HERMITE PRODUCTS AND A Si–H STRETCH: NOTES IN THE MARGIN

The lines annotated, for integers l, m, n ≥ 0:

H_m H_n = Σ_k 2^k k! C(m,k) C(n,k) H_(m+n−2k), k = 0 … min(m,n)

∫ e^(−q²) H_l H_m H_n dq = √π 2^s l! m! n! / [(s−l)! (s−m)! (s−n)!], 2s = l+m+n

The integral runs over the whole real line. The second line holds if l+m+n is even and no index exceeds the sum of the other two; otherwise the integral is zero. The convention is exp(2qt − t²) = Σ_n H_n(q) tⁿ/n!.

[1] Beside “Σ_k”: where the coefficient comes from

Multiply two generating functions and complete the square:

exp(2qt − t²) exp(2qu − u²) = exp(2tu) exp[2q(t+u) − (t+u)²].

On the left, t^m uⁿ carries H_m H_n/(m! n!). On the right, take (2tu)^k/k! from the first factor. The second must then supply t^(m−k) u^(n−k), which comes from H_N (t+u)^N/N! with N = m+n−2k and has the coefficient H_N/[(m−k)! (n−k)!]. Multiplying by m! n! gives 2^k k! C(m,k) C(n,k).

[2] Beside “otherwise zero”: one index does all the work

Orthogonality, ∫ e^(−q²) H_l H_N dq = √π 2^l l! δ_lN, keeps the term with m+n−2k = l, so k = s−l. An integer k requires l+m+n to be even. The limits k ≥ 0, k ≤ m and k ≤ n give l ≤ m+n, n ≤ l+m and m ≤ l+n. Inserting m−k = s−n and n−k = s−m yields the factorials.

[3] Beside “matrix elements”: the problem

A model Si–H bond at a silicon surface stretches along the dimensionless coordinate q. Its potential is a polynomial V(q), and U = V − ½ħωq² is what remains beyond a reference oscillator of frequency ω. The odd part of U is taken to be fq + gq³; the even part is left open.

With ψ_n = H_n e^(−q²/2)/√(√π 2ⁿ n!), a calculation yields U_mn = ∫ ψ_m U ψ_n dq. These values are made for the exercise and rounded to steps of w = 0.1 meV:

U₀₁ = −22.1 meV
U₁₂ = −66.8 meV
U₀₃ = −20.5 meV

Find f and g, with their errors.

[4] Beside “by the selection rule”: three readings, two unknowns

Write U = Σ_l c_l H_l. Dividing the triple integral by the norms gives, where it is nonzero,

⟨m|H_l|n⟩ = 2^(l/2) l! √(m! n!) / [(s−l)! (s−m)! (s−n)!].

Here m+n is odd, so even l drops out. The triangle rule leaves

U₀₁ = √2 c₁
U₁₂ = 2c₁ + 12c₃
U₀₃ = 4√3 c₃.

Eliminating both coefficients gives U₁₂ = √2 U₀₁ + √3 U₀₃ for every polynomial U. This relation tests the data, not the cubic form. The readings miss it by 0.039 meV; rounding errors of at most w/2 each allow (w/2)(1+√2+√3) = 0.207 meV. The data pass.

[5] Beside “solve for the coefficients”: use all three

Minimising the sum of squared residuals gives

6c₁ + 24c₃ = √2 U₀₁ + 2U₁₂
2c₁ + 16c₃ = U₁₂ + U₀₃/√3,

hence

c₁ = (2√2 U₀₁ + U₁₂ − √3 U₀₃)/6
c₃ = (−√2 U₀₁ + U₁₂ + √3 U₀₃)/24.

Since q = H₁/2 and q³ = (H₃ + 6H₁)/8, the cubic form means c₁ = f/2 + 3g/4 and c₃ = g/8. Inverting, f = 2c₁ − 12c₃ and g = 8c₃:

f = (7√2 U₀₁ − U₁₂ − 5√3 U₀₃)/6 = 4.259 meV
g = (−√2 U₀₁ + U₁₂ + √3 U₀₃)/3 = -23.684 meV.

[6] Beside “with an error of”: bounds first

Both formulas are linear and return the true f and g from unrounded data. If rounding is the sole error, each reading is off by at most w/2, and the triangle inequality gives

|δf| ≤ (w/2)(7√2 + 1 + 5√3)/6 = 0.163 meV
|δg| ≤ (w/2)(√2 + 1 + √3)/3 = 0.069 meV.

The interval for f excludes zero. An even polynomial has zero slope at q = 0, so dV/dq = f there: the reference point is not the minimum of V.

[7] Beside “standard deviation”: do not drop the covariance

Now assume independent rounding errors, uniform between −w/2 and w/2. Each has variance σ² = w²/12. Summing squares and products of the coefficients in [5] gives

var f = 29σ²/6, var g = 2σ²/3, cov(f,g) = −5σ²/3.

The standard deviations are 0.063 meV for f and 0.024 meV for g. Their correlation is −5/√29 = -0.928: an error that raises g tends to lower f. For the slope of the odd part at another point, f + 3gq², the variance is therefore

σ²(29/6 − 10q² + 6q⁴),

which is smallest at q² = 5/6, where it equals 2σ²/3. The data fix the slope of the odd part better there than at q = 0.

The coordinate q is varied in the plot of the standard deviation of f + 3gq², with the rounding step held at w = 0.1 meV. With the covariance, the curve falls from 0.063 meV at q = 0 to 0.024 meV at q = 0.913, then rises. With the covariance dropped, it rises from the start and gives 0.087 meV at that same point.

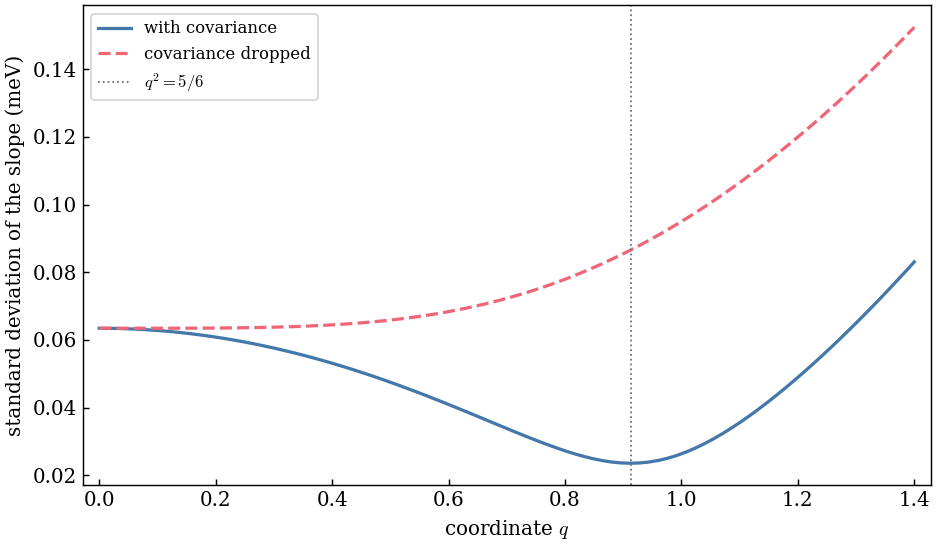

